\textbf{Student.} I am milling an isolated gold line with the ion beam tilted $20^\circ$ from the wafer normal while the wafer rotates. For equal areas, how many ions reach a vertical sidewall compared with the floor? I would resolve the beam into a horizontal and a vertical part and answer $\tan a$.

\textbf{Lecturer.} That is the ratio at the instant when the wall faces the beam squarely. Averaged over uniform rotation, the ratio is
\begin{equation}
\frac{\bar F_{\mathrm{wall}}}{F_{\mathrm{floor}}}=\frac{\tan a}{\pi},
\label{eq:result}
\end{equation}
which is $0.116$ at your tilt, against $0.364$ at the instant you described.

\textbf{Student.} A factor of $\pi$ is a lot to accept. What exactly is being counted?

\textbf{Lecturer.} Let $J$ be the number of ions per unit time and unit area crossing a plane perpendicular to the beam. A flux $F$ onto a surface is counted per unit area of that surface. The tilt $a$ is measured from the wafer normal, with $0<a<\pi/2$, and the wafer turns about that normal. The beam is parallel and uniform, and the ions travel in straight lines. I count each ion where it first strikes a surface.

\section*{First route: follow one wall through a turn}

\textbf{Student.} Then start with the wall itself.

\textbf{Lecturer.} Use axes fixed to the wafer, with $z$ along its upward normal. Let the line be long in $y$, with width $w$ and height $h$, filling $-w<x<0$ and $0<z<h$. The wall at $x=0$ has outward normal $\hat{\mathbf x}$. Seen from the wafer, the beam direction turns, and the ions travel along the unit vector
\begin{equation}
\mathbf u=-(\sin a\cos\varphi,\ \sin a\sin\varphi,\ \cos a).
\label{eq:beam}
\end{equation}
At $\varphi=0$ the beam faces the wall squarely. A patch of area $A$ with outward normal $\mathbf n$ presents the cross-section $A(-\mathbf u\cdot\mathbf n)$ to the beam if this is positive. If it is negative, the patch faces away and receives nothing. Hence
\begin{equation}
F=J\max(-\mathbf u\cdot\mathbf n,\,0).
\label{eq:projection}
\end{equation}
For the floor, $\mathbf n=\hat{\mathbf z}$, and for the wall, $\mathbf n=\hat{\mathbf x}$:
\begin{equation}
F_{\mathrm{floor}}=J\cos a,\qquad
F_{\mathrm{wall}}(\varphi)=J\sin a\,\max(\cos\varphi,0).
\label{eq:instant}
\end{equation}

\textbf{Student.} Why keep the maximum? A cosine is easier to average without it.

\textbf{Lecturer.} Without it the average is zero. The negative half of the cosine would remove ions from the wall while the wall is merely dark. Uniform rotation gives equal times to equal intervals of $\varphi$, so over a whole turn
\begin{equation}
\bar F_{\mathrm{wall}}
=\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}J\sin a\cos\varphi\,d\varphi
=\frac{J\sin a}{2\pi}\Bigl[\sin\varphi\Bigr]_{-\pi/2}^{\pi/2}
=\frac{J\sin a}{\pi}.
\label{eq:wallmean}
\end{equation}
The floor flux does not depend on $\varphi$, so its mean is $J\cos a$. Division gives Eq.~(\ref{eq:result}).

The azimuth $\varphi$ runs through one full turn in the plot, which shows the instantaneous ratio $F_{\mathrm{wall}}(\varphi)/F_{\mathrm{floor}}$ at a fixed tilt of $20^\circ$. The ratio reaches $0.364$ only when the beam faces the wall squarely, and it is zero throughout the dark half of the turn. The horizontal line marks the mean over the whole turn, $0.116$.

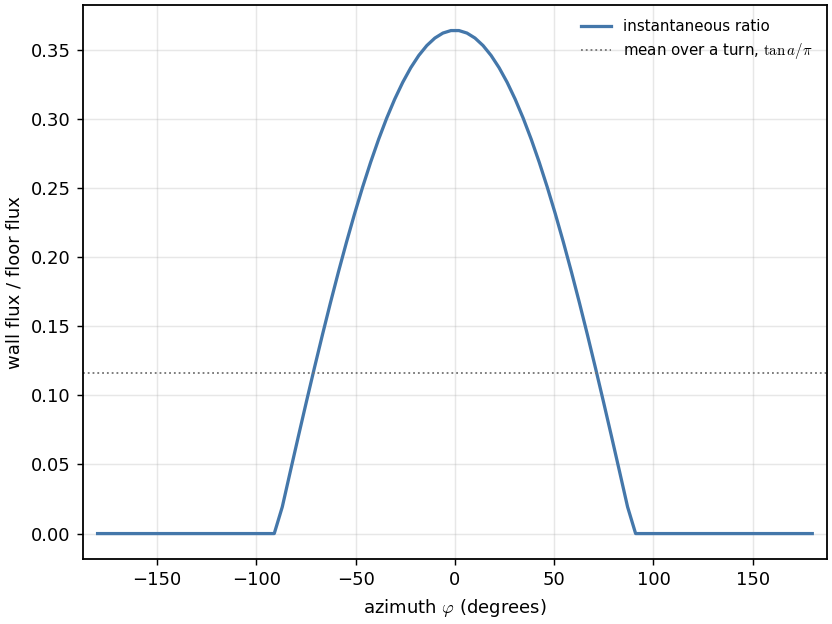

\textbf{Student.} The wall is lit for half the turn. I would have expected a factor of one half.

\textbf{Lecturer.} That half is one of two factors. During the lit half the cosine has the mean $2/\pi$, because its integral is 2 over an interval of length $\pi$. The product of $1/2$ and $2/\pi$ is $1/\pi$.

\textbf{Student.} And the opposite wall? Should I add it?

\textbf{Lecturer.} Its outward normal is $-\hat{\mathbf x}$, so its flux contains $\max(-\cos\varphi,0)$, which has the same mean. Each wall receives $J\sin a/\pi$ per unit of its own area. Adding the two fluxes would count two areas against one area of floor.

\textbf{Student.} Put in a beam current.

\textbf{Lecturer.} Take singly charged ions and a current density of $5$~A/m$^2$ through a plane perpendicular to the beam. Dividing by the elementary charge gives $J=31.2$~nm$^{-2}$\,s$^{-1}$. The floor then receives $29.3$~nm$^{-2}$\,s$^{-1}$, and each wall receives a mean of $3.40$~nm$^{-2}$\,s$^{-1}$.

\textbf{Student.} But the line throws a shadow on the floor. Which floor do you mean?

\textbf{Lecturer.} Floor that the line never shades. Take a floor point at distance $d$ in front of the wall at $x=0$. It can be shaded when the beam comes from behind the line, so that $\cos\varphi<0$. Trace the ion backwards from the point. It crosses the plane $x=0$ after a path length $d/(\sin a\,|\cos\varphi|)$, at the height
\begin{equation}
z=\frac{d}{\tan a\,|\cos\varphi|}.
\label{eq:height}
\end{equation}
Further back the path is higher still, so the line blocks it exactly when $z<h$, that is, when $|\cos\varphi|>d/(h\tan a)$. For $d\ge h\tan a$ this never happens. With a line height of $100$~nm, the unshaded floor begins $36.4$~nm from the wall.

\textbf{Student.} And closer in?

\textbf{Lecturer.} For $0<d<h\tan a$, the blocked azimuths form an interval of half-width $\arccos[d/(h\tan a)]$ around $\varphi=\pi$. The mean floor flux is therefore
\begin{equation}
\bar F_{\mathrm{floor}}(d)=J\cos a\left[1-\frac1\pi\arccos\frac{d}{h\tan a}\right].
\label{eq:near}
\end{equation}
As $d\to0$ the bracket tends to $1/2$. Compared with the floor at its own foot, the wall has the ratio $2\tan a/\pi$. Equation~(\ref{eq:result}) refers to the open floor.

\textbf{Student.} Then the floor has lost ions. Can you account for them?

\textbf{Lecturer.} Per unit length of line, the loss on this side is
\begin{equation}
\frac{J\cos a}{\pi}\int_0^{h\tan a}\arccos\frac{d}{h\tan a}\,\mathrm{d}d
=\frac{Jh\sin a}{\pi}\int_0^1\arccos s\,ds
=\frac{Jh\sin a}{\pi},
\label{eq:loss}
\end{equation}
where $s=d/(h\tan a)$ and the last integral equals 1. The result is $h$ times the mean wall flux in Eq.~(\ref{eq:wallmean}). These ions are balanced by the arrivals on the opposite wall, which is lit while this side of the floor is shaded.

\section*{Second route: count ions by a shadow}

\textbf{Student.} All of that rests on your projected cosine. If I doubted it for the wall, could you still find the factor of $\pi$?

\textbf{Lecturer.} Yes. Stop the rotation and replace the line by an imaginary upright circular post of radius $r$ and height $h$, standing on an open floor. Its side contains vertical wall patches of every orientation, in equal amounts.

\textbf{Student.} My line has flat walls. What does a round post have to do with it?

\textbf{Lecturer.} Let $q(\delta)$ be the flux onto a vertical patch whose outward normal makes the azimuthal angle $\delta$ with the horizontal direction from which the beam comes. I leave the function $q$ unspecified. The line and the post are both convex, so neither blocks the beam on its way to one of its own lit patches. In a uniform beam, the flux onto a vertical patch then depends on $\delta$ alone, and the same $q$ serves both bodies.

For your rotating wall, $\delta$ runs uniformly through a full turn, so
\begin{equation}
\bar F_{\mathrm{wall}}=\frac1{2\pi}\int_0^{2\pi}q(\delta)\,d\delta.
\label{eq:timeavg}
\end{equation}
For the stationary post, a strip of its side has area $hr\,d\delta$. The number of ions striking the side per unit time is
\begin{equation}
R_{\mathrm{side}}=hr\int_0^{2\pi}q(\delta)\,d\delta
=2\pi rh\,\bar F_{\mathrm{wall}}.
\label{eq:post}
\end{equation}
A time average over one rotating wall has become a space average over one stationary post.

\textbf{Student.} You still need $R_{\mathrm{side}}$. Surely the cosine returns there?

\textbf{Lecturer.} I obtain it from an area on the floor. Remove the post and mark where the ions that it would have stopped now land. An ion passing through height $z$ moves horizontally by $z\tan a$ before it reaches the floor. The circular slice of the post at height $z$ therefore projects to a disc of radius $r$, shifted by $z\tan a$. As $z$ goes from 0 to $h$, this disc sweeps out the marked region.

Let $y'$ be the floor coordinate across the shift, measured from the centre line, and let $L=h\tan a$. At each $y'$ between $-r$ and $r$, the disc has a chord of length $2\sqrt{r^2-y'^2}$. Sliding the disc by $L$ lengthens the covered segment by $L$. The marked area is
\begin{equation}
A_{\mathrm{all}}=\int_{-r}^{r}\left(2\sqrt{r^2-y'^2}+L\right)dy'
=\pi r^2+2rL.
\label{eq:sweep}
\end{equation}

\textbf{Student.} Some of those ions would have hit the top of the post, not its side.

\textbf{Lecturer.} They are the ones that cross the top disc, because the ions come from above. With the post removed, they land in that disc's projection, whose area is $\pi r^2$. The remaining area, $2rL$, belongs to the side. The floor flux is uniform, so
\begin{equation}
R_{\mathrm{side}}=F_{\mathrm{floor}}\,2rL
=F_{\mathrm{floor}}\,2rh\tan a.
\label{eq:sidecount}
\end{equation}
Equating this with Eq.~(\ref{eq:post}) gives
\begin{equation}
2\pi rh\,\bar F_{\mathrm{wall}}=2rh\tan a\,F_{\mathrm{floor}}
\quad\Longrightarrow\quad
\frac{\bar F_{\mathrm{wall}}}{F_{\mathrm{floor}}}=\frac{\tan a}{\pi}.
\label{eq:second}
\end{equation}
The radius and height of the post cancel. Here $\pi$ is the circumference of the post divided by its diameter.

\textbf{Student.} You got the ratio without either flux. Can this route also give the fluxes separately?

\textbf{Lecturer.} A beam of cross-section $A\cos a$ covers a floor area $A$, so $F_{\mathrm{floor}}=J\cos a$. Equation~(\ref{eq:second}) then gives $\bar F_{\mathrm{wall}}=J\sin a/\pi$, in agreement with the first route.

\section*{What each route assumes}

\textbf{Student.} Two derivations can share a hidden mistake. What do they have in common?

\textbf{Lecturer.} Both take a parallel, uniform beam, straight ion paths, vertical walls and a flat floor. Both count first arrivals, so a reflected ion is not counted again where it lands next. Both take uniform rotation about the wafer normal, averaged over whole turns. No neighbouring feature blocks the wall, and the reference floor is unshaded. Neither derivation contains a property of gold.

\textbf{Student.} And what belongs to the first route alone?

\textbf{Lecturer.} It applies the projection rule, Eq.~(\ref{eq:projection}), to the wall at every azimuth. In return it can handle uneven rotation. If a fraction $p(\varphi)\,d\varphi$ of the time is spent between $\varphi$ and $\varphi+d\varphi$, with $p$ normalised to 1 over a turn, the ratio becomes
\begin{equation}
\frac{\bar F_{\mathrm{wall}}}{F_{\mathrm{floor}}}
=\tan a\int_{-\pi/2}^{\pi/2}p(\varphi)\cos\varphi\,d\varphi.
\label{eq:weighted}
\end{equation}
Uniform rotation has $p=1/(2\pi)$ and restores $\tan a/\pi$.

\textbf{Student.} And the second?

\textbf{Lecturer.} It needs no formula for $q(\delta)$. It does need equal weights for all orientations, because a circular post supplies equal wall areas in equal intervals of $\delta$. It also needs the post to be convex, so that each patch receives the flux set by its orientation, and the floor flux to be uniform over the whole marked region.

\textbf{Student.} My run will not stop after a whole number of turns. Does that spoil the average?

\textbf{Lecturer.} We can bound the error. Let the run cover a total angle $\Theta$ at angular speed $\omega$. The mean flux predicts a wall dose, in ions per unit area, of $(J\sin a/\omega)\,\Theta/\pi$. The actual dose differs from it by $J\sin a/\omega$ times the integral of $\max(\cos\varphi,0)-1/\pi$ over the run. Whole turns contribute zero to that integral, which leaves the final partial turn.

The integrand is positive for $|\varphi|<\varphi_0$, where $\cos\varphi_0=1/\pi$. The largest possible surplus comes from a partial turn that covers just this interval:
\begin{equation}
S=\int_{-\varphi_0}^{\varphi_0}\left(\cos\varphi-\frac1\pi\right)d\varphi
=2\left(\sin\varphi_0-\frac{\varphi_0}{\pi}\right)=1.10.
\label{eq:surplus}
\end{equation}
A partial turn covering the rest of the circle gives the largest deficit, $-S$, because the two parts add to zero. Relative to the predicted dose, the error is at most $\pi S/\Theta$. After at least $n$ turns, $\Theta\ge2\pi n$, and the bound becomes $S/(2n)$. For $n=20$ it is $2.8$\%. The floor dose has no such error, so the same bound holds for the dose ratio.

\textbf{Student.} Then may I say that the wall loses gold at $0.116$ times the rate of a gold floor?

\textbf{Lecturer.} Not from the ion count alone. Let $Y(\theta)$ be the number of atoms ejected per ion arriving at angle $\theta$ from the local surface normal. On the floor, $\theta=a$. On the wall, $\cos\theta_{\mathrm w}=\sin a\cos\varphi$, so $\theta_{\mathrm w}$ is never less than $90^\circ-a$, which is $70^\circ$ here. Weighting the yield by the arriving ions gives
\begin{equation}
\bar Y_{\mathrm w}=\frac12\int_{-\pi/2}^{\pi/2}Y(\theta_{\mathrm w})\cos\varphi\,d\varphi,
\qquad
\frac{\mbox{atoms ejected from wall}}{\mbox{atoms ejected from floor}}
=\frac{\tan a}{\pi}\,\frac{\bar Y_{\mathrm w}}{Y(a)},
\label{eq:yield}
\end{equation}
for equal areas and equal times. Your statement about ejected atoms therefore requires $\bar Y_{\mathrm w}=Y(a)$. The statement about arriving ions does not.